Lifetime of an isolated amorphous pocket

An implant whose dose is too low to form a continuous amorphous layer can leave amorphous pockets enclosed by crystal. During an anneal the crystal grows inward from all sides, and the curvature of the interface adds to the drive for recrystallisation. The problems below derive the lifetime of such a pocket and apply it to silicon implanted with arsenic.

Premises and conventions. The pocket is a sphere of radius r(t), with r(0) = r₀. Its excess free energy over perfect crystal consists of a volume term and an interface term. The volume term has density g_v > 0, and the interface term has isotropic free energy γ > 0 per area. Elastic energy and the difference in density between the two phases are left out. The temperature is constant, and g_v, γ and the interface mobility M are uniform. The speed of the interface is proportional to the driving force at every radius down to r = 0. A negative dr/dt means shrinkage.

Problem 1. The driving force

Find the free energy released per volume recrystallised when a pocket of radius r shrinks slightly.

Solution. The excess free energy of the pocket is

G(r) = (4π/3) r³ g_v + 4π r² γ.

A change dr changes the free energy by dG = (4π r² g_v + 8π r γ) dr and the volume by dV = 4π r² dr. The driving force, an energy per volume and thus a pressure, is the quotient

p(r) = dG/dV = g_v + 2γ/r.

Both terms are positive, so G rises with r at every radius. A pocket of any size therefore lowers its free energy by shrinking, and no barrier radius separates shrinking pockets from growing ones.

Problem 2. The equation of motion

Use the linear law |dr/dt| = M p to find dr/dt. Identify the speed of a flat interface and the radius at which curvature doubles that speed.

Solution. Shrinkage lowers G, so the sign is negative:

dr/dt = −M (g_v + 2γ/r).

For a flat interface 1/r = 0, and the speed is v₀ = M g_v. Taking this factor out gives

dr/dt = −v₀ (1 + r_c/r), with r_c = 2γ/g_v.

At r = r_c the bracket equals 2. The length r_c thus marks the radius at which the capillary part of the drive, 2γ/r, equals the volume part, g_v. Above r_c the volume part is the larger one, and below r_c the capillary part is.

The free energy falls at the rate −dG/dt = 4π r² p |dr/dt| = 4π r² M p², which is positive, as relaxation at constant temperature requires.

Problem 3. The lifetime

Find the time at which the pocket has shrunk from r₀ to r, and the time t_L at which it vanishes.

Solution. Separate the variables. The time spent per unit of radius is

1/|dr/dt| = r / [v₀ (r + r_c)].

The speed diverges as r → 0, but its reciprocal goes to zero there, so the integral down to r = 0 is finite. With

r/(r + r_c) = 1 − r_c/(r + r_c),

integration from r to r₀ gives

t(r) = { r₀ − r − r_c ln[(r₀ + r_c)/(r + r_c)] } / v₀.

Setting r = 0 gives the lifetime:

t_L(r₀) = [ r₀ − r_c ln(1 + r₀/r_c) ] / v₀.

The first term is the time a flat interface needs to travel the distance r₀. The logarithm is the time saved by curvature.

The equation of motion contains no explicit time. A pocket that has shrunk to radius r therefore has the remaining lifetime t_L(r), whatever its initial radius was.

Problem 4. Small and large pockets

Find the limiting forms of t_L for r₀ ≪ r_c and r₀ ≫ r_c, and show that each is an upper bound at every radius.

Solution. Write x = r₀/r_c, so that

t_L = (r_c/v₀) [x − ln(1 + x)].

For small x, ln(1 + x) = x − x²/2 + x³/3 − …. The linear terms cancel, which leaves

t_L = [r₀²/(2 r_c v₀)] [1 − 2x/3 + O(x²)].

The limit is t_L → r₀²/(2 r_c v₀). Since r_c v₀ = 2γM, it can also be written r₀²/(4γM). The volume free energy has dropped out: a small pocket is driven by its interface, and its lifetime is proportional to its initial surface area.

For large x, ln(1 + x)/x → 0, and t_L approaches r₀/v₀ in the sense that their ratio tends to 1. The difference r₀/v₀ − t_L = (r_c/v₀) ln(1 + x) nevertheless keeps growing with r₀.

For the bounds, return to the integrand of Problem 3. For r > 0,

r/(r + r_c) < 1 and r/(r + r_c) < r/r_c.

Integration from 0 to r₀ gives

t_L < r₀/v₀ and t_L < r₀²/(2 r_c v₀).

Each limiting form omits one of the two driving forces, so each overestimates the lifetime.

Problem 5. A bracket from the initial speed

Let u₀ = v₀(1 + r_c/r₀) be the initial speed of the interface. Show that

r₀/(2u₀) < t_L < r₀/u₀.

Solution. The speed rises as r falls. The pocket therefore vanishes sooner than it would at the constant speed u₀, which proves the upper bound.

For the lower bound, consider the time per unit of radius, w(r) = r/[v₀(r + r_c)]. Its second derivative is

w″(r) = −2 r_c/[v₀ (r + r_c)³] < 0.

The curve w(r) is thus concave and lies above the chord from w(0) = 0 to w(r₀) = 1/u₀. The area under the chord is that of a triangle, r₀/(2u₀), and t_L, the area under the curve, is larger.

The bracket also fixes how steeply the lifetime depends on size. Since dt_L/dr₀ = w(r₀) = 1/u₀, the logarithmic slope is

s = d ln t_L/d ln r₀ = r₀/(u₀ t_L), with 1 < s < 2.

The slope approaches 2 for small pockets and 1 for large ones, in accord with Problem 4.

Problem 6. What merging does

Two equal spherical pockets of radius r₁ merge into one sphere with their total volume. Assume that the merged pocket becomes spherical before it shrinks appreciably. Compare its lifetime with that of the two pockets kept apart.

Solution. Conservation of volume gives r₀³ = 2r₁³, so r₀ = 2^(1/3) r₁. Kept apart, both pockets vanish at t_L(r₁). Integrating the slope s over ln r from ln r₁ to ln r₀, an interval of length (ln 2)/3, gives

ln[t_L(r₀)/t_L(r₁)] = ∫ s d(ln r).

With 1 < s < 2 it follows that

2^(1/3) < t_L(r₀)/t_L(r₁) < 2^(2/3).

Merging thus prolongs the life of the amorphous volume, by a factor that is largest when capillarity dominates.

The same inequality describes the course of the anneal. When the merged pocket has lost half its volume, its radius is r₁ and its remaining lifetime is t_L(r₁). Because 2^(2/3) < 2, this remainder is more than half of t_L(r₀). The first half of the volume therefore disappears in less time than the second half, although the interface accelerates throughout. The larger surface area at the start outweighs the lower speed.

Problem 7. Sensitivity to the parameters

Find the relative change of t_L for small relative changes of γ, g_v and M, each taken with the other two and r₀ fixed.

Solution. In the form t_L = (r_c/v₀) f(r₀/r_c), with f(x) = x − ln(1 + x), the slope s is the logarithmic derivative of f. A change of r_c at fixed v₀ acts on the prefactor with exponent 1 and on f with exponent −s. Hence

∂ ln t_L/∂ ln γ = 1 − s.

A change of g_v changes v₀ in proportion and r_c in inverse proportion. The contributions are −1 and −(1 − s), so

∂ ln t_L/∂ ln g_v = s − 2.

The mobility enters through v₀ alone:

∂ ln t_L/∂ ln M = −1.

All three derivatives are negative, since 1 < s < 2. The first two add up to −1: scaling γ and g_v by a common factor scales the driving force at every radius and leaves r_c unchanged.

Problem 8. A merged pocket in arsenic-implanted silicon

Sub-threshold arsenic implantation has left a merged amorphous pocket of diameter 5 nm in silicon. The anneal is isothermal. Model the pocket with an assumed interface free energy γ = 0.4 J/m², an assumed volume free energy g_v = 8 × 10⁸ J/m³ and an assumed flat-interface speed v₀ = 0.1 nm/s. Arsenic is taken to have no effect beyond what these uniform parameters contain. Find the lifetime, compare it with the limiting forms, and determine the effect of merging.

Solution. The initial radius is half the diameter, r₀ = 2.50 nm. The capillary length is

r_c = 2γ/g_v = 1 nm,

so x = r₀/r_c = 2.50. The volume part of the drive is the larger part at the start, and the capillary part takes over once the radius falls below r_c. The lifetime is

t_L = [r₀ − r_c ln(1 + r₀/r_c)]/v₀ = 12.5 s.

The initial speed is u₀ = 0.140 nm/s. The bracket of Problem 5 then runs from 8.93 s to 17.9 s and contains the result.

By Problem 3 the formula also gives the remaining lifetime at each later radius. The table sets it beside the two limiting forms.

r (nm) | remaining lifetime (s) | r²/(2 r_c v₀) (s) | r/v₀ (s)
2.50 | 12.5 | 31.2 | 25
1 | 3.07 | 5 | 10
0.500 | 0.945 | 1.25 | 5
0.100 | 0.0469 | 0.0500 | 1

Both limiting forms exceed the lifetime in every row, as Problem 4 requires. At the initial radius the flat-interface form is the closer of the two. In the other three rows the small-pocket form is closer, and in the last row it is too long by 6.61 percent.

The two upper bounds of Problem 4 are plotted with the remaining lifetime t_L(r) against the radius, for fixed r_c = 1 nm and v₀ = 0.1 nm/s. The lifetime stays below both bounds and approaches the small-pocket form on the left and the flat-interface form on the right. The bounds cross at r = 2r_c = 2 nm, where even the closer one is too long by a factor of 2.22.

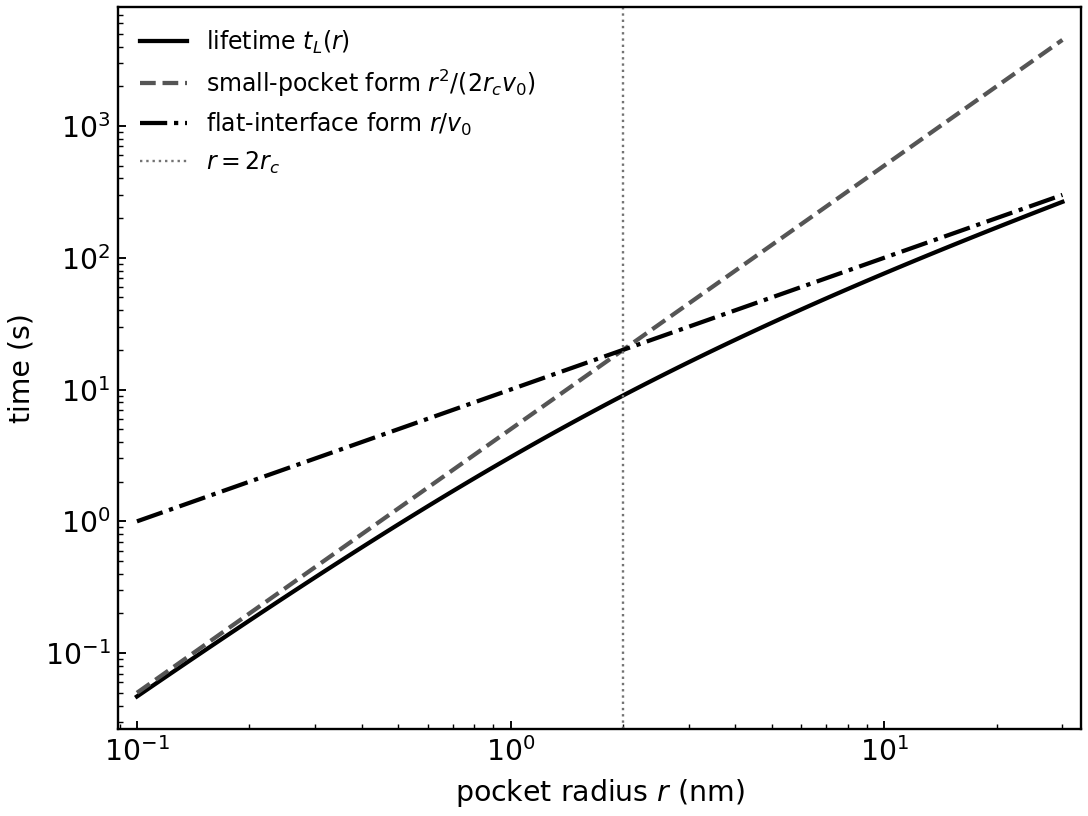

The table also shows how much of the result comes from the final stage, where the continuum description is carried down to r = 0. The part of the path below r = 0.500 nm contributes 7.58 percent of the lifetime.

If the pocket arose from two equal spheres, each had the radius r₁ = r₀/2^(1/3) = 1.98 nm. Kept apart, they would have vanished after 8.91 s. Merging prolongs the life of the amorphous volume by the factor 1.40, which lies between 2^(1/3) = 1.26 and 2^(2/3) = 1.59. The merged pocket loses the first half of its volume in 3.56 s and the second half in 8.91 s.

Finally, the slope is s = r₀/(u₀ t_L) = 1.43. By Problem 7 the exponents are −0.432 for γ, −0.568 for g_v and −1 for M. An error in the assumed mobility therefore shifts the lifetime more than an equal small relative error in either free energy.

The lifetime of 12.5 s belongs to the model with the assumed γ, g_v and v₀. For any other values under the same premises,

t_L = [r₀ − r_c ln(1 + r₀/r_c)]/v₀, with r_c = 2γ/g_v.